\section{Sideband populations in photon-induced near-field electron microscopy}

An electron of charge $-e$, with $e>0$, travels towards $+z$ with mean speed $v$ and crosses a monochromatic optical field whose component along the path is
\begin{equation}
\mathcal{E}_z(\mathbf r,t)=E_z(\mathbf r)\,e^{-i\omega t}+\text{c.c.},
\label{eq:field}
\end{equation}
where c.c. is the complex conjugate. The peak of the real field is therefore $2|E_z|$. SI units are used, the scalar potential is set to zero, and spin is left out. The integer $l$ counts the quanta $\hbar\omega$ gained by the electron, so that $l<0$ is a loss. The problems below derive the probability $P_l$ of each $l$, its variance and the conditions for a nonzero coupling, and then apply them to a model Si$_3$N$_4$ microresonator.

\subsection*{Problem 1: The non-recoil wave equation}

The free electron has energy $W(p)=\sqrt{m^2c^4+p^2c^2}$, and its momentum is concentrated near $p_0\hat{\mathbf z}$. Derive the equation for the slowly varying part of its wave function when $W$ is kept to first order about $p_0\hat{\mathbf z}$.

\paragraph{Solution.}
The field enters through the replacement $\mathbf p\to\mathbf p+e\mathbf A$, where $\mathbf A$ is the vector potential. The gradient of $W$ at $p_0\hat{\mathbf z}$ points along $z$ and has magnitude
\begin{equation}
v=\frac{p_0c^2}{W_0},\qquad W_0=W(p_0).
\end{equation}
To first order in the departure of $\mathbf p+e\mathbf A$ from $p_0\hat{\mathbf z}$, the Hamiltonian is
\begin{equation}
H=W_0+v\,(p_z-p_0)+e v A_z(\mathbf r,t).
\label{eq:ham}
\end{equation}
This truncation is the non-recoil limit. It drops the curvature of $W$, and with it the change of speed during the passage and the term in $A^2$. No transverse momentum is left in $H$, so $x$ and $y$ are fixed parameters.

Write $\psi=e^{i(p_0z-W_0t)/\hbar}\,\phi$. The exponential removes $W_0$ and $p_0$ from the Schr\"odinger equation, and
\begin{equation}
i\hbar\left(\partial_t+v\,\partial_z\right)\phi=e v A_z\,\phi
\label{eq:envelope}
\end{equation}
remains. Relativity enters this equation through the relation between $v$ and $p_0$.

\subsection*{Problem 2: The phase imprinted by the field}

The field along the path vanishes as $|z|\to\infty$. Solve \eqref{eq:envelope} and show that the whole effect of the passage is contained in one complex number $g$.

\paragraph{Solution.}
Replace $t$ by $\tau=t-z/v$, the time at which the electron trajectory crosses $z=0$. At fixed $z$, $\partial_t$ becomes $\partial_\tau$. At fixed $t$, $v\partial_z$ becomes $v\partial_z-\partial_\tau$. The terms in $\partial_\tau$ cancel in the sum, so that
\begin{equation}
i\hbar\,\frac{\partial\phi}{\partial z}\bigg|_{\tau}=eA_z\!\left(z,\tau+\frac zv\right)\phi .
\end{equation}
This is an ordinary differential equation for each $\tau$. With $\phi_{\rm in}(\tau)$ as the incident envelope, the outgoing one is
\begin{equation}
\phi_{\rm out}(\tau)=\phi_{\rm in}(\tau)\exp\left[-\frac{ie}{\hbar}\int_{-\infty}^{\infty}A_z\!\left(z,\tau+\frac zv\right)dz\right].
\label{eq:phase}
\end{equation}

With zero scalar potential, $\mathcal E_z=-\partial_tA_z$. The oscillating vector potential that belongs to \eqref{eq:field} is
\begin{equation}
A_z=-\frac{i}{\omega}E_z\,e^{-i\omega t}+\text{c.c.}
\end{equation}
At $t=\tau+z/v$ its first term carries the factor $e^{-i\omega\tau}e^{-i\omega z/v}$. Define
\begin{equation}
g=\frac{e}{\hbar\omega}\int_{-\infty}^{\infty}E_z(z)\,e^{-i\omega z/v}\,dz .
\label{eq:g}
\end{equation}
Since $(-i)(-i)=-1$, the exponent in \eqref{eq:phase} is $-g\,e^{-i\omega\tau}+g^*e^{i\omega\tau}$. With $g=|g|e^{i\theta}$ this gives
\begin{equation}
\phi_{\rm out}=\phi_{\rm in}\,F(\tau),\qquad
F(\tau)=\exp\left[2i|g|\sin(\omega\tau-\theta)\right].
\label{eq:F}
\end{equation}
The factor has modulus one, so the probability density in $\tau$ is unchanged. The field writes a sinusoidal phase of amplitude $2|g|$ on the electron.

\subsection*{Problem 3: The sideband populations}

The incident energy distribution is confined to an interval narrower than $\hbar\omega$. Find the probability that the electron leaves with a gain of $l$ quanta, and verify the amplitudes with a ladder equation.

\paragraph{Solution.}
The Jacobi--Anger expansion, $e^{ix\sin u}=\sum_nJ_n(x)e^{inu}$, applies to \eqref{eq:F} with $x=2|g|$ and $u=\omega\tau-\theta$. A factor $e^{-il\omega\tau}$ contains $e^{-il\omega t}$ and thus raises the energy by $l\hbar\omega$, so the term $n=-l$ is the one that belongs to a gain of $l$ quanta. With $J_{-l}=(-1)^lJ_l$,
\begin{equation}
F(\tau)=\sum_{l=-\infty}^{\infty}c_l\,e^{-il\omega\tau},\qquad
c_l=(-1)^l e^{il\theta}J_l(2|g|).
\label{eq:cl}
\end{equation}
Each term shifts the incident spectrum by $l\hbar\omega$. By the premise on its width, the shifted copies do not overlap and therefore do not interfere in the energy distribution. The probability in copy $l$ is
\begin{equation}
P_l=J_l^2(2|g|).
\label{eq:Pl}
\end{equation}
Gain and loss are equally probable, because $J_{-l}^2=J_l^2$. The populations add up to one, because $|F|=1$ and Parseval's theorem gives $\sum_l|c_l|^2=1$.

For the verification, multiply the exponent of $F$ by a parameter $s$ that runs from 0 to 1. Differentiation with respect to $s$ brings down $-g\,e^{-i\omega\tau}+g^*e^{i\omega\tau}$, and the coefficient of $e^{-il\omega\tau}$ obeys
\begin{equation}
\frac{dc_l}{ds}=-g\,c_{l-1}+g^*c_{l+1},\qquad c_l(0)=\delta_{l0}.
\label{eq:ladder}
\end{equation}
The electron thus climbs and descends a ladder of equally spaced levels with the same coupling on every rung. Insert $c_l(s)=(-1)^le^{il\theta}J_l(2s|g|)$. The left side becomes $(-1)^le^{il\theta}|g|\,(J_{l-1}-J_{l+1})$ by the recurrence $2J_l'=J_{l-1}-J_{l+1}$, and the right side is the same expression. At $s=1$ the amplitudes are those of \eqref{eq:cl}.

In a weak field, $J_1(x)\to x/2$ as $x\to0$, so $P_{\pm1}\to|g|^2$. The squared modulus of $g$ is then the probability of gaining one quantum, and equally that of losing one.

The sideband population $P_l$ from \eqref{eq:Pl} is plotted against $|g|$ for $|l|=0$ to 3, where each curve with $l\ne0$ holds for the gain and for the loss line separately. The line $l=0$ falls from one and first vanishes at $|g|=$ 1.20, while the lines of higher $|l|$ reach their first maxima at successively larger $|g|$. Beyond these maxima the populations oscillate, so a stronger coupling can weaken a given line or restore it.

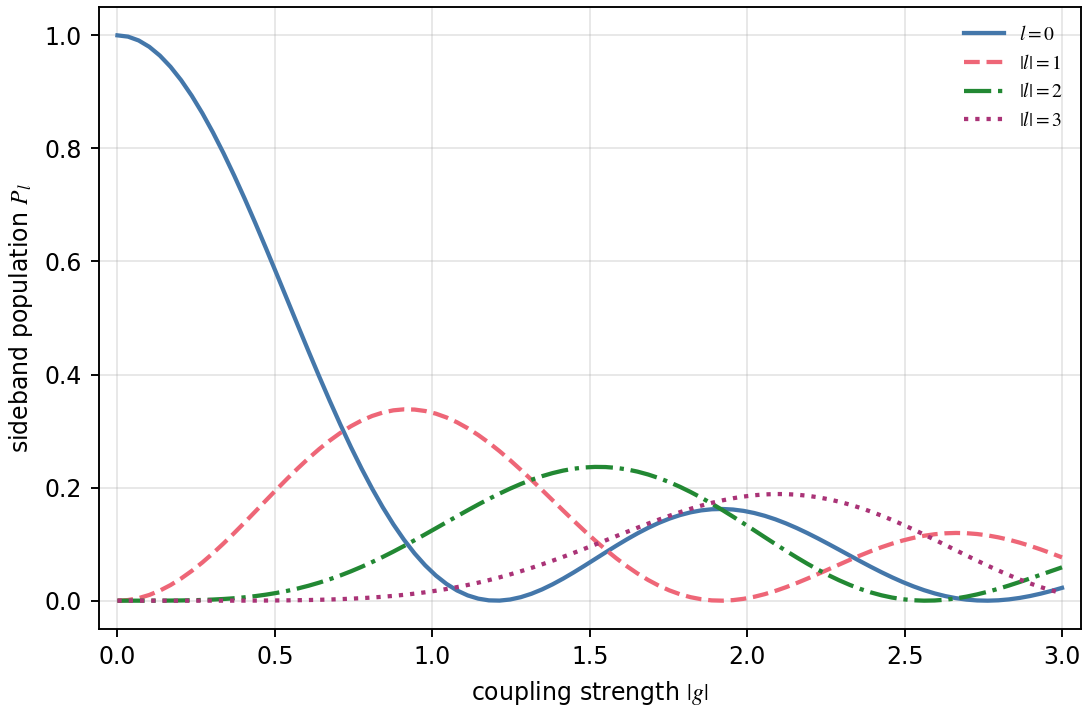

\subsection*{Problem 4: Mean, variance and the classical picture}

Find the mean and the variance of the energy exchanged, and compare them with those of classical point charges that arrive at random optical phases.

\paragraph{Solution.}
Let $u=\omega\tau$. The operator $i\,d/du$ multiplies $e^{-ilu}$ by $l$. Acting on \eqref{eq:F} it gives
\begin{equation}
i\frac{dF}{du}=-2|g|\cos(u-\theta)\,F .
\label{eq:lop}
\end{equation}
By Parseval's theorem, $\sum_l l^2P_l$ is the average of $|dF/du|^2$ over one period:
\begin{equation}
\langle l^2\rangle=\frac1{2\pi}\int_0^{2\pi}4|g|^2\cos^2(u-\theta)\,du=2|g|^2 .
\end{equation}
The mean $\langle l\rangle$ is zero because $P_l=P_{-l}$. The variance of the exchanged energy is therefore
\begin{equation}
\sigma^2=2|g|^2(\hbar\omega)^2 .
\label{eq:var}
\end{equation}
The outgoing spectrum is the sum of shifted copies of the incident one with weights $P_l$, so $\sigma^2$ adds to the variance of the incident spectrum.

A classical charge that passes $z=0$ at time $\tau$ with constant speed receives the work
\begin{equation}
\Delta W=-e\int_{-\infty}^{\infty}\mathcal E_z\!\left(z,\tau+\frac zv\right)dz=-2|g|\hbar\omega\cos(\omega\tau-\theta).
\label{eq:classical}
\end{equation}
This is $\hbar\omega$ times the factor in \eqref{eq:lop}. Averaged over a uniform arrival phase, it has zero mean and the variance \eqref{eq:var}. The two descriptions agree in these moments but not in the distribution. The classical gain is continuous and bounded by $2|g|\hbar\omega$, whereas the quantum gain comes in steps of $\hbar\omega$ and has a tail beyond that bound.

\subsection*{Problem 5: Free-space light and evanescent fields}

Regard $g$ as a function of the transverse position $(x,y)$ of a straight path. Find the equation it obeys in vacuum. Deduce its value for light in unbounded free space, and its decay above a plane surface.

\paragraph{Solution.}
In vacuum each Cartesian component of the field satisfies $\nabla^2E_z+(\omega/c)^2E_z=0$. Multiply by $e^{-i\omega z/v}$ and integrate over $z$. If $E_z$ and $\partial_zE_z$ vanish at both ends, two integrations by parts turn $\partial_z^2$ into $-(\omega/v)^2$, and
\begin{equation}
\left(\partial_x^2+\partial_y^2\right)g=\kappa^2g,\qquad
\kappa=\sqrt{\frac{\omega^2}{v^2}-\frac{\omega^2}{c^2}}=\frac{\omega}{v\gamma},
\label{eq:kappa}
\end{equation}
with $\gamma=1/\sqrt{1-v^2/c^2}$. Since $v<c$, $\kappa^2$ is positive.

\emph{Free space.} Let vacuum fill all space, with no sources, and let $g$ be bounded. A Fourier transform over $x$ and $y$, with transverse wave vector $\mathbf q$, turns \eqref{eq:kappa} into $(q^2+\kappa^2)\,\tilde g(\mathbf q)=0$. The bracket is positive for every real $\mathbf q$, so $\tilde g=0$ and
\begin{equation}
g=0\quad\text{for light in unbounded free space.}
\end{equation}
A plane wave does not vanish at the ends of the path, but it can be switched on and off smoothly by a factor $e^{-z^2/L^2}$. Its wave number along the path satisfies $k_z\le\omega/c<\omega/v$, so $\Delta=\omega/v-k_z$ is positive. The integral in \eqref{eq:g} is then proportional to $L\,e^{-\Delta^2L^2/4}$, which tends to zero as $L\to\infty$. In the non-recoil limit, a propagating wave in vacuum cannot keep step with the electron.

\emph{Above a surface.} Let vacuum fill the half-space $x>0$, and let the field be uniform along $y$. The solutions of \eqref{eq:kappa} are $e^{\kappa x}$ and $e^{-\kappa x}$, of which the second is bounded. A path at distance $b$ from the surface has
\begin{equation}
g(b)=g(0)\,e^{-\kappa b}.
\label{eq:decay}
\end{equation}
The decay constant is fixed by $\omega$ and $v$, whatever the profile of the field along $z$. The source of the coupling is the matter below the surface, which supplies field components with wave number $\omega/v$.

\subsection*{Problem 6: Phase matching to a guided wave}

A guided wave of effective index $n>1$ runs below the surface in the direction of the electron. On the surface its field along $z$ is modelled as
\begin{equation}
E_z(0,z)=E_s\,e^{-z^2/a^2}e^{ikz},\qquad k=\frac{n\omega}{c},
\label{eq:mode}
\end{equation}
where $a$ measures the length over which the wave runs alongside the path. The field is uniform along $y$. Find $|g|$ at distance $b$, and the electron energy that matches the phase velocity of the wave.

\paragraph{Solution.}
The integral in \eqref{eq:g} is the Fourier transform of a Gaussian. Together with \eqref{eq:decay} it gives
\begin{equation}
|g(b)|=\frac{\sqrt\pi\,e|E_s|a}{\hbar\omega}\,
\exp\left[-\frac{a^2}{4}\left(k-\frac{\omega}{v}\right)^2\right]e^{-\kappa b}.
\label{eq:gmodel}
\end{equation}
The first exponential has its largest value, one, when
\begin{equation}
\frac{\omega}{v}=k,\qquad\text{that is}\qquad v=\frac cn .
\label{eq:match}
\end{equation}
The electron then sees a constant optical phase along the path. At this speed $\gamma=n/\sqrt{n^2-1}$, so the kinetic energy and the decay constant are
\begin{equation}
K=mc^2\left(\frac{n}{\sqrt{n^2-1}}-1\right),\qquad
\kappa=\frac{\omega}{c}\sqrt{n^2-1}.
\label{eq:K}
\end{equation}
With phase matching $|g|$ grows in proportion to $a$. With a fixed mismatch $k-\omega/v$ different from zero, the Gaussian factor suppresses it once $a$ is large.

\subsection*{Problem 7: A Si$_3$N$_4$ microresonator at 1550 nm}

A Si$_3$N$_4$ microresonator is driven continuously at a vacuum wavelength of 1550 nm, and an electron passes parallel to its surface, phase matched to the guided wave. Use the model \eqref{eq:mode} with the following assumed parameters: effective index $n=$ 1.7, length $a=$ 10 $\mu$m, distance $b=$ 100 nm and surface amplitude $E_s=$ 120 kV/m.

(a) Find the electron energy and $|g|$. (b) Find the sideband populations and the energy spread. (c) Find the amplitude $E_s$ at which the $l=0$ line first vanishes. (d) Find $|g|$ for an electron whose kinetic energy is 10 keV above the matched value.

\paragraph{Solution.}
(a) The quantum is $\hbar\omega=$ 0.800 eV. Equation \eqref{eq:match} gives $v/c=$ 0.588, and \eqref{eq:K} gives a kinetic energy of 121 keV and a decay length $1/\kappa=$ 179 nm. On the surface, \eqref{eq:gmodel} yields $|g(0)|=$ 2.66. The decay over the distance $b$ multiplies this by 0.573, so that
\begin{equation}
|g|=1.52,\qquad 2|g|=3.05.
\end{equation}

(b) Equation \eqref{eq:Pl} gives the populations below. Each value for $l\ne0$ holds for the gain and for the loss line separately.

\begin{center}
\begin{tabular}{cc}
\hline
$|l|$ & $P_l$\\
\hline
0 & 0.076\\
1 & 0.104\\
2 & 0.237\\
3 & 0.101\\
4 & 0.019\\
5 & 0.002\\
\hline
\end{tabular}
\end{center}

The most populated lines are $l=\pm2$, each of them stronger than the line at $l=0$. From \eqref{eq:var} the standard deviation of the exchanged energy is $\sigma=\sqrt2\,|g|\hbar\omega=$ 1.72 eV. The classical bound of $2|g|$ quanta lies between 3 and 4, so the lines with $|l|\ge4$ are classically out of reach. Together they hold a probability of 0.043.

(c) The line $l=0$ vanishes when $J_0(2|g|)=0$, for the first time at $2|g|=$ 2.40. Since $|g|$ is proportional to $E_s$, the amplitude required is
\begin{equation}
E_s=94.7\ \text{kV/m}.
\end{equation}
At this amplitude every electron of the model exchanges at least one quantum with the resonator field.

(d) The higher energy gives $v/c=$ 0.605. The mismatch factor in \eqref{eq:gmodel} falls from one to 0.394, while the decay factor $e^{-\kappa b}$ rises to 0.587, because $\kappa=\omega/(v\gamma)$ decreases with speed. The product gives $|g|=$ 0.615, which is smaller than the phase-matched value. The standard deviation $\sigma$ falls in the same ratio, to 0.696 eV.